APPENDIX: FRAGMENT LENGTH OF A BRITTLE OXIDE ON A FLOWING BOND SURFACE

Model and conventions

An oxide film of thickness h covers a metal finish. A wire is pressed onto the finish, and the surface of the finish stretches along x. The model represents nickel oxide on a nickel finish deformed under an aluminium wire. The thickness is set to h = 10 nm. Three strengths are assumed parameters of the model: the tensile strength of the oxide, S = 1000 MPa; the shear strength of the oxide, t = 800 MPa; and the uniaxial yield stress of the finish, Y = 150 MPa. The lengths computed from them belong to the model.

The direction z is normal to the flat film, and nothing varies along the width y. The symbol σ(x) denotes the stress along x in the oxide, averaged over the thickness, with tension positive. The symbol q(x) denotes the shear traction that the finish exerts on the oxide, positive when it points towards +x. A fragment of length L extends from x = 0 to x = L.

The premises are these:

• The end faces of a fragment are free of stress.
• The upper face carries no shear traction. A later section adds the traction of the wire.
• The oxide cracks through its thickness where σ reaches S. The strength S is the same everywhere, and the cracks form one at a time.
• The finish is ideally plastic and obeys the von Mises yield condition.
• The bond between oxide and finish holds until the finish yields in shear.

A slice of the oxide between x and x + dx feels the force h[σ(x + dx) − σ(x)] from its neighbours and q dx from the finish, both per unit width. Equilibrium requires

h dσ/dx + q = 0.   (1)

Wrong attempt: the oxide's own shear strength as the limit

This attempt is wrong, and so are the fragment lengths it reaches. Its lines are marked W.

W1. The stretching finish moves outwards relative to the fragment. It drags the left half to the left and the right half to the right, so the tension grows from each end towards the middle.

W2. The load enters the oxide as shear. The oxide bears a shear stress up to t, so the traction rises until |q| = t.

W3. By equation (1) the tension then grows at the rate t/h from each end. At the middle of a fragment it is tL/(2h).

W4. The middle cracks if tL/(2h) ≥ S. Fragments of length 2hS/t or more therefore break, and no crack forms closer to an end than hS/t.

W5. The final lengths lie between hS/t and 2hS/t, which is between 12.5 nm and 25 nm.

The symptom

Consider a fragment of length 2hS/t, the shortest that the wrong attempt allows to break. Its middle is supposed to reach the tension S under a traction t. By Newton's third law the oxide exerts the same traction on the finish, so the finish must carry a shear stress t at its surface. In pure shear the von Mises equivalent stress is √3 times the shear stress. The finish would have to sustain an equivalent stress of 1390 MPa, while it yields at 150 MPa.

The largest shear stress that the finish can carry is Y/√3 = 86.6 MPa. With this traction the middle of the same fragment reaches the tension

(Y/√3)(2hS/t)/(2h) = S Y/(√3 t) = 108 MPa,

which is below the strength of 1000 MPa. The crack that should have produced the short fragments does not form.

A limiting case shows the same fault. If Y tends to zero, the finish transmits no shear, the oxide remains unloaded, and it does not break. The range in W5 contains no property of the finish and still predicts fragments of the same length.

The faulty line

The fault lies in W2. The inequality |q| ≤ t is a true condition on the oxide. The step from this inequality to the equality |q| = t is false, because the traction also has to satisfy the yield condition of the finish. Two bodies share the interface, and the traction between them cannot exceed the smaller of their two limits. Here the finish has the smaller limit. Lines W3 to W5 follow correctly from W2 and carry its error into the result.

Mended derivation

Step 1: the shear limit of the finish. Let the stress in the finish just below the oxide have the normal components σx, σy, σz and the shear component τ in the xz plane. The other shear components vanish by the uniformity and mirror symmetry along y. The second invariant of the stress deviator is

J = [(σx − σy)² + (σy − σz)² + (σz − σx)²]/6 + τ².   (2)

In a uniaxial test at yield J equals Y²/3, so the von Mises condition reads J ≤ Y²/3. The bracket in equation (2) is not negative. Hence τ² ≤ Y²/3, and since |q| = |τ| at the interface,

|q| ≤ k, with k = Y/√3.   (3)

Equality requires equal normal stresses, which is a state of pure shear at yield apart from a hydrostatic part. For the assumed yield stress k is 86.6 MPa. This is less than t, so condition (3) is stricter than |q| ≤ t.

Step 2: the shortest fragment. Integration of equation (1) from the free end at x = 0 gives

σ(x) = −(1/h) ∫₀ˣ q(x′) dx′ ≤ kx/h.   (4)

The bound holds for every distribution of traction that obeys condition (3). Integration from the other end gives σ(x) ≤ k(L − x)/h in the same way. A crack needs σ = S, so its distance from either end is at least

ℓ = hS/k.   (5)

A crack at x divides the fragment into pieces of lengths x and L − x. Both are at least ℓ. If the original film is longer than 2ℓ, no fragment shorter than ℓ arises at any stage.

Step 3: the longest fragment. Let the stretching continue until the finish slides past each remaining fragment in a thin layer that yields in pure shear. This is a further premise of the model, and it makes |q| = k under the whole fragment. The finish moves outwards from one point of the fragment, where q changes sign. The two ends are free, so the total traction on the fragment vanishes and this point is the middle. With q = −k on the left half and q = +k on the right half, equation (1) gives

σ(x) = kx/h for x ≤ L/2,
σ(x) = k(L − x)/h for x ≥ L/2.   (6)

The largest tension is kL/(2h), at the middle. It reaches S when L = 2hS/k = 2ℓ. A fragment of length 2ℓ or more therefore cannot survive to this state without cracking, while a shorter one stays whole.

Step 4: the result. Steps 2 and 3 together give the final range

hS/k ≤ L < 2hS/k, with k = Y/√3.   (7)

The upper end is excluded by the convention that a crack forms as soon as σ equals S. A fragment of length exactly 2ℓ splits into two pieces of length ℓ.

An example shows how the sequence ends. A fragment of length 7ℓ/2 can crack at distances from ℓ to 5ℓ/2 from its left end. Let it crack at 5ℓ/4. The left piece has length 5ℓ/4 and stays whole. The right piece has length 9ℓ/4, exceeds 2ℓ and cracks again, at a distance between ℓ and 5ℓ/4 from its left end. Its two pieces have lengths between ℓ and 5ℓ/4. All three final fragments lie in the range (7).

Size of the error

For the model finish the two ranges are as follows.

Shear limit used | Shortest fragment | Upper end of range
Oxide, t (wrong) | 12.5 nm | 25 nm
Finish, k (mended) | 115 nm | 231 nm

Both ends of the wrong range are too small by the same factor,

t/k = √3 t/Y = 9.24.

The thickness h and the tensile strength S cancel from this factor. The ranges do not overlap, because t exceeds 2k and the wrong upper end 2hS/t therefore lies below the mended lower end hS/k.

The mended fragment lengths fall as the finish gets stronger, while the wrong ones stay level, and the two ranges first meet at Y = 693 MPa, where 2k equals t. Plotted are both ends of each range against the yield stress Y of the finish, with h = 10 nm, S = 1000 MPa and t = 800 MPa held fixed; the vertical line marks the model finish.

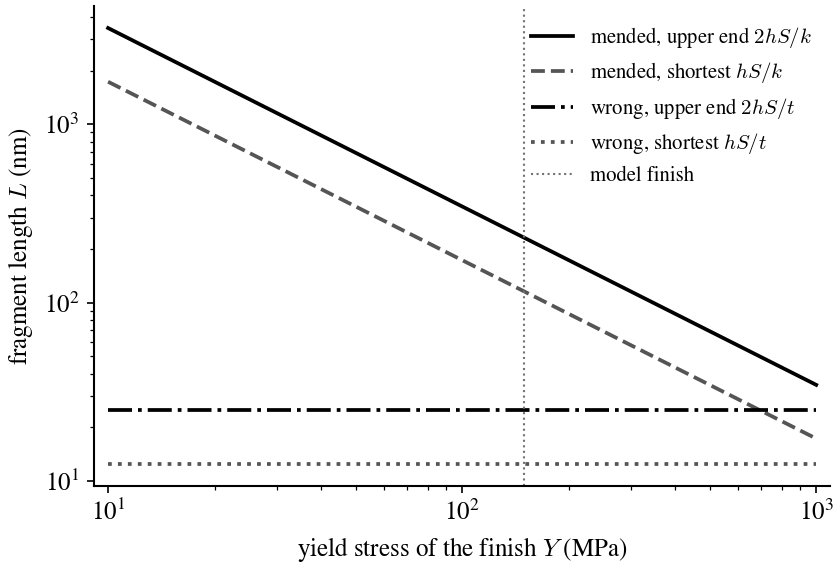

The error passes to the openings through which bare metal is exposed. Take the surface as periodic along x, so that there are as many gaps as fragments, and neglect the elastic extension of the oxide. Let a length L₀ of covered surface stretch to λL₀. The oxide still covers a length L₀, and the gaps together have the length (λ − 1)L₀. Division by the number of fragments gives

mean gap = (λ − 1) × mean fragment length.   (8)

For a stretch λ = 1.3 at which the final range has been reached, the mean gap lies between 34.6 nm and 69.3 nm. The wrong attempt puts it between 3.75 nm and 7.50 nm. The exposed fraction of the stretched surface is 1 − 1/λ = 0.231 in both cases, since it does not depend on the fragment length. The slip thus leaves the exposed area unchanged and divides it into too many gaps that are too narrow.

Traction from the wire

Now let the wire also flow outwards over the oxide and transmit a shear traction p(x) to the upper face, positive towards +x. Equation (1) becomes

h dσ/dx + q + p = 0.   (9)

The wire is ideally plastic too, with an assumed yield stress Y′ = 50 MPa. The argument of Step 1 gives |p| ≤ k′, with k′ = Y′/√3 = 28.9 MPa. The tension at a distance x from an end is then at most (k + k′)x/h. If both tractions reach their limits and change sign at the middle, the largest tension is (k + k′)L/(2h). Steps 2 to 4 carry over with k replaced by k + k′:

hS/(k + k′) ≤ L < 2hS/(k + k′).   (10)

For the model this range extends from 86.6 nm to 173 nm. The second traction shortens the fragments, and the limits that enter are again those of the yielding metals. The wrong range of W5 is too small by the factor t/(k + k′) = 6.93 compared with this two-sided loading.